# Appendix: Step velocities from the width of a {111}Ga facet

## Geometry and premises

A long slit in an unetched mask runs along $[1\bar10]$ on a (111)Ga surface of GaAs. A peroxide etch of constant composition and temperature opens a cavity below it. In the section normal to the slit, $z$ points into the solid along $-[111]$ and $x$ points along $[\bar1\bar12]$. The mask lies at $z=0$ and the slit covers $-w/2\le x\le w/2$.

A cavity wall has the unit normal $(\sin\delta,\cos\delta)$, directed from the etchant into the solid, with $-\pi<\delta<\pi$. For $|\delta|>\pi/2$ the wall overhangs the floor. It advances along this normal at the rate $R(\delta)$, which depends on orientation alone. The floor has $\delta=0$ and $R(0)=R_0$. At $\delta=0$ the rate has a cusped minimum, with the one-sided slopes $R'(0^-)<0<R'(0^+)$.

The cavity is taken to be convex and bounded by the planes that have advanced from the slit. After an etching time $t$ it consists of the points with $z\ge0$ that obey, for every $\delta$,

$$x\sin\delta+z\cos\delta\le R(\delta)\,t+\frac w2|\sin\delta| .$$

For $w=0$ all lengths scale with $t$, and the cavity is self-similar.

## Width of the floor facet

On the floor $z=R_0t$. For $\delta>0$ the inequality becomes

$$x\le\frac w2+Q(\delta)\,t,\qquad Q(\delta)=\frac{R(\delta)-R_0\cos\delta}{\sin\delta}.$$

The right edge of the facet therefore moves at the greatest lower bound of $Q$. As $\delta\to0^+$, $Q$ tends to $R'(0^+)$. The edge moves at this speed if no steeper or overhanging plane cuts the floor further in, that is, if

$$R(\delta)\ge R_0\cos\delta+R'(0^+)\sin\delta\qquad(0<\delta<\pi).$$

A sufficient condition on this side follows when $R$ is twice continuously differentiable for $\delta>0$, with one-sided limits at zero. Let $f(\delta)=R(\delta)-R_0\cos\delta-R'(0^+)\sin\delta$. Then $f(0)=f'(0^+)=0$ and $f+f''=R+R''$, so that

$$f(\delta)=\int_0^\delta\sin(\delta-s)\,[R(s)+R''(s)]\,ds .$$

If $R+R''\ge0$ throughout the range, $f\ge0$ and the inequality holds.

The left edge has the outward speed $-R'(0^-)$ if

$$R(\delta)\ge R_0\cos\delta+R'(0^-)\sin\delta\qquad(-\pi<\delta<0).$$

With both inequalities met, the facet width is

$$W(t)=w+t\,[R'(0^+)-R'(0^-)].$$

For the self-similar cavity, $w=0$, and the facet width is $t$ times the jump in slope.

## Step flow

Let the terraces sink at $R_0$, and let the steps that face the two sides retreat outward at the lateral velocities $v_+$ and $v_-$, independent of step spacing. On the right side a surface of tilt $\delta$ has the depth profile

$$z=R_0t+(v_+t-x)\tan\delta+\text{const}.$$

At fixed $x$ it deepens at $R_0+v_+\tan\delta$. Multiplication by $\cos\delta$ gives the normal rate, and the left side follows in the same way:

$$R(\delta)=R_0\cos\delta+v_\pm\sin|\delta|,$$

with the upper sign for $\delta>0$. This form is assumed for a range of small tilts on each side. There $Q=v_+$ for every positive tilt, so all these planes pass through one point, the right corner of the floor. They touch the cavity without taking up any length of its outline.

The slopes are $R'(0^+)=v_+$ and $R'(0^-)=-v_-$, hence

$$W(t)=w+(v_++v_-)\,t .$$

For $w=0$ and $v_+=v_-=v$ this is $2vt$. In the present section the two velocities are independent parameters. The operations of the zinc blende point group that keep $[111]$ are the threefold rotations about it and the reflections in the three $\{1\bar10\}$ planes that contain it. None of these reverses $x$ while keeping the line $[1\bar10]$.

## Data

The following readings are made up for this exercise and rounded as data are: depths to whole nanometres, edges to tens of nanometres. The clock time is $T$, the floor depth is $d$, and $x_+$ and $x_-$ are the distances of the right and left facet edges from an alignment mark near the slit centre.

| $T$ (s) | $d$ (nm) | $x_+$ (nm) | $x_-$ (nm) |
|---:|---:|---:|---:|
| 100 | 72 | 580 | 260 |
| 200 | 149 | 1000 | 340 |
| 300 | 230 | 1390 | 430 |
| 400 | 312 | 1810 | 540 |
| 500 | 389 | 2230 | 610 |

The errors of all readings are independent and Gaussian with zero mean. Their standard deviations, rounding included, are $\sigma_d=$ 2 nm for a depth and $\sigma_x=$ 10 nm for an edge. The clock times carry no random error.

A separate made-up reading gives the normal etch rate of a $(11\bar1)$ surface in the same etch as $R_w=$ 4.8 nm/s, with an independent standard deviation $\sigma_w=$ 0.1 nm/s.

**Problem.** Etching begins at an unknown clock time $\tau$, and the mark has an unknown fixed offset $c$ from the slit centre. Find $R_0$, $v_+$, $v_-$, $\tau$ and the slit width $w$, with their standard errors. Decide whether the $(11\bar1)$ wall or the overhanging $(\bar1\bar11)$ wall cuts the floor facet.

## Inversion

With $t=T-\tau$ the model predicts three straight lines:

$$d=R_0(T-\tau),\qquad x_\pm=\frac w2\pm c+v_\pm(T-\tau).$$

For $N=5$ readings $y_i$ of equal variance, least squares gives the slope

$$b_y=\frac{\sum_i(T_i-\bar T)\,y_i}{S},\qquad S=\sum_i(T_i-\bar T)^2 ,$$

where a bar denotes the mean over the readings. The slopes of $d$, $x_+$ and $x_-$ are $R_0$, $v_+$ and $v_-$. Neither $\tau$ nor $c$ affects them, since both enter the lines as constants.

The sum $W=x_++x_-$ is free of $c$ and has the slope $V=v_++v_-$. Each fitted line passes through its mean point. The mean etching time is thus $q=\bar d/R_0$, and

$$\tau=\bar T-\frac{\bar d}{R_0},\qquad w=\bar W-\frac{V\bar d}{R_0}.$$

The second expression is the facet width extrapolated to zero depth.

## Propagation of errors

An error $e$ in the reading at $T_i$ shifts the slope by $e(T_i-\bar T)/S$. One standard deviation in the last reading of the right edge shifts $v_+$ by 0.020 nm/s. Summing the squares of the independent shifts gives

$$\sigma(R_0)=\frac{\sigma_d}{\sqrt S},\qquad \sigma(v_\pm)=\frac{\sigma_x}{\sqrt S},\qquad \sigma(V)=\frac{\sqrt2\,\sigma_x}{\sqrt S}.$$

The mean and the slope of one set of readings are uncorrelated, because their covariance is proportional to $\sum_i(T_i-\bar T)=0$. To first order in the errors, the derivatives of $\tau$ with respect to $\bar d$ and $R_0$ then give

$$\sigma(\tau)=\frac{\sigma_d}{R_0}\sqrt{\frac1N+\frac{q^2}{S}} .$$

For $w$ the four derivatives are

$$\frac{\partial w}{\partial\bar W}=1,\quad \frac{\partial w}{\partial V}=-q,\quad \frac{\partial w}{\partial\bar d}=-\frac V{R_0},\quad \frac{\partial w}{\partial R_0}=\frac{Vq}{R_0}.$$

The variances of $\bar W$ and $\bar d$ are $2\sigma_x^2/N$ and $\sigma_d^2/N$. Collecting terms,

$$\sigma^2(w)=\left(\frac1N+\frac{q^2}{S}\right)\left(2\sigma_x^2+\frac{V^2}{R_0^2}\,\sigma_d^2\right).$$

An equal error in all depths leaves the fitted $R_0$ unchanged and shifts $w$ by $-V/R_0=$ −6.29 times that error.

Scale errors act differently. If the clock multiplies all times by a common factor, the inferred rates are divided by it, $\tau$ is multiplied by it, and $w$ is unchanged. A common factor in the lateral lengths multiplies $v_+$, $v_-$ and $w$, and leaves $R_0$ and $\tau$ unchanged. A common factor in the depths multiplies $R_0$ alone among the five parameters.

## Results

| Parameter | Value | Standard error |
|:---|---:|---:|
| $R_0$ (nm/s) | 0.797 | 0.006 |
| $v_+$ (nm/s) | 4.11 | 0.03 |
| $v_-$ (nm/s) | 0.90 | 0.03 |
| $\tau$ (s) | 10.9 | 2.6 |
| $w$ (nm) | 390 | 19 |

The sum of the squared residuals, each divided by its variance, is $\chi^2=$ 8.0. Fifteen readings and six line coefficients leave 9 degrees of freedom. For Gaussian errors and a correct straight-line model, the probability of a larger sum is 0.54, so the residuals give no ground to reject the three lines.

The velocity difference $v_+-v_-=$ 3.21 nm/s has the standard error $\sqrt2\,\sigma_x/\sqrt S=$ 0.04 nm/s. It exceeds ten times this error, so the data exclude equal step velocities within the model.

The facet widens at $V=$ 5.01 nm/s, with the same standard error. Division of the last width by the clock time would instead give 5.68 nm/s. The fitted line shows the origin of the excess:

$$\frac WT=V+\frac{w-V\tau}{T}.$$

At the last clock time the second term is 0.67 nm/s, more than ten times $\sigma(V)$. The slope of the width against time removes this bias.

The fitted line for the facet width, with slope 5.01 nm/s, is compared with the line from the origin through the last reading, with slope 5.68 nm/s. The readings follow the fitted line, which extrapolates to $w-V\tau=$ 335 nm at $T=0$. The line from the origin is steeper and passes below the earlier readings.

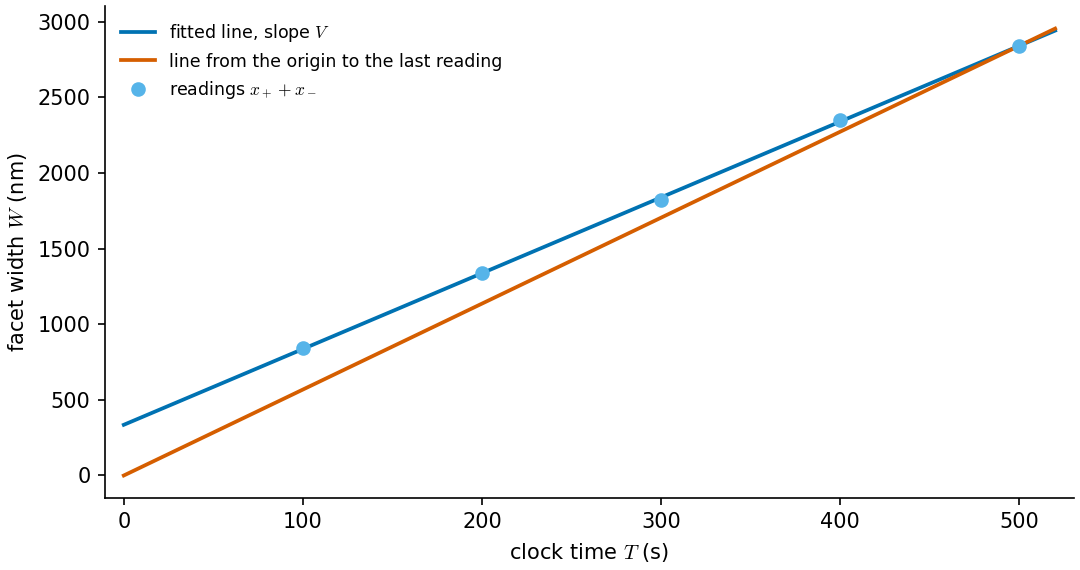

## Do the side walls cut the facet?

The normal of the $(11\bar1)$ wall, taken into the solid, is $[\bar1\bar11]$. Its components along $z$ and $x$ are $\cos\alpha=1/3$ and $\sin\alpha=2\sqrt2/3$, so the wall stands on the right at $\alpha=$ 70.5°. Its intersection with the floor moves outward at

$$u=Q(\alpha)=\frac{R_w-R_0\cos\alpha}{\sin\alpha}.$$

The data give $u=$ 4.81 nm/s. The difference $u-v_+$ is 0.70 nm/s, and its standard error is

$$\sigma(u-v_+)=\sqrt{\frac{\sigma_w^2+\sigma^2(R_0)\cos^2\alpha}{\sin^2\alpha}+\sigma^2(v_+)} ,$$

which is 0.11 nm/s. The intersection outruns the fitted edge by more than three standard errors, so this wall does not cut the facet.

The $(\bar1\bar11)$ wall is a {111}Ga plane: the twofold rotation about $[001]$, an operation of the zinc blende point group, carries $[111]$ into $[\bar1\bar11]$. It therefore etches at $R_0$. Its normal into the solid, $[11\bar1]$, has the components $-1/3$ along $z$ and $-2\sqrt2/3$ along $x$, so the wall stands on the left at $\delta=$ -109.5° and overhangs. Its intersection with the floor moves outward at

$$u_-=\frac{R_0+R_0/3}{2\sqrt2/3}=\sqrt2\,R_0 ,$$

which is 1.13 nm/s. The difference $u_--v_-$ is 0.23 nm/s, with the standard error $\sqrt{2\sigma^2(R_0)+\sigma^2(v_-)}=$ 0.03 nm/s. It exceeds three standard errors, so this wall does not cut the facet either.

For the remaining orientations, $Q(\delta)\ge v_+$ on the right and its counterpart on the left are premises of the inversion. The edge positions by themselves determine the greatest lower bound of $Q$ on each side. These premises identify the two bounds with the slopes at the cusp, and the step-flow law identifies the slopes with $v_+$ and $v_-$.